A MOSFET gate finger, 6.8 µm wide and contacted at one end, is modelled as a distributed channel loaded onto a distributed gate strip, at zero drain bias in strong inversion. You want to replace its input by a series $R$ and $C$ fixed at their low-frequency values, with at most 5 % error in each. The channel time is $\tau = L^2/(\mu V_o)$, with mobility $\mu$ and gate overdrive $V_o$; $\omega = 2\pi f$.

1. For $L = 0.45$ µm, up to what frequency may you do so, and what is $\omega\tau$ there?
2. For which of the channel lengths drawn does $\omega\tau < 1$ guarantee the tolerance? Explain the limit.

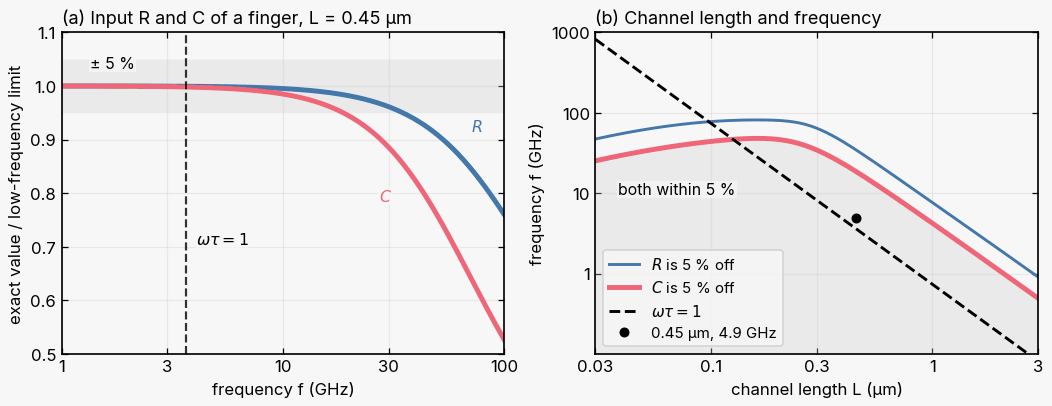

**Solution**

1. In (a), $C$ leaves the band first, at about 19 GHz. The dashed line stands near 3.6 GHz, and $\omega\tau \propto f$, so $\omega\tau \approx 19/3.6 \approx 5$. The channel's first-order term is a constant series resistance, already included in $R$. Its error in $C$ is second order, $(\omega\tau)^2/720 \approx 4$ %; overlap and gate strip add the rest.

2. The guarantee holds where the dashed line in (b) lies below the salmon curve: from $L \approx 0.13$ µm to the right edge, 3 µm. In shorter channels the gate strip sets the limit. Its resistance grows as $1/L$, while overlap keeps its capacitance from vanishing, and $\tau$ contains neither. At the left edge, $C$ fails already at $\omega\tau \approx 25/800 \approx 0.03$.

The run behind this took under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
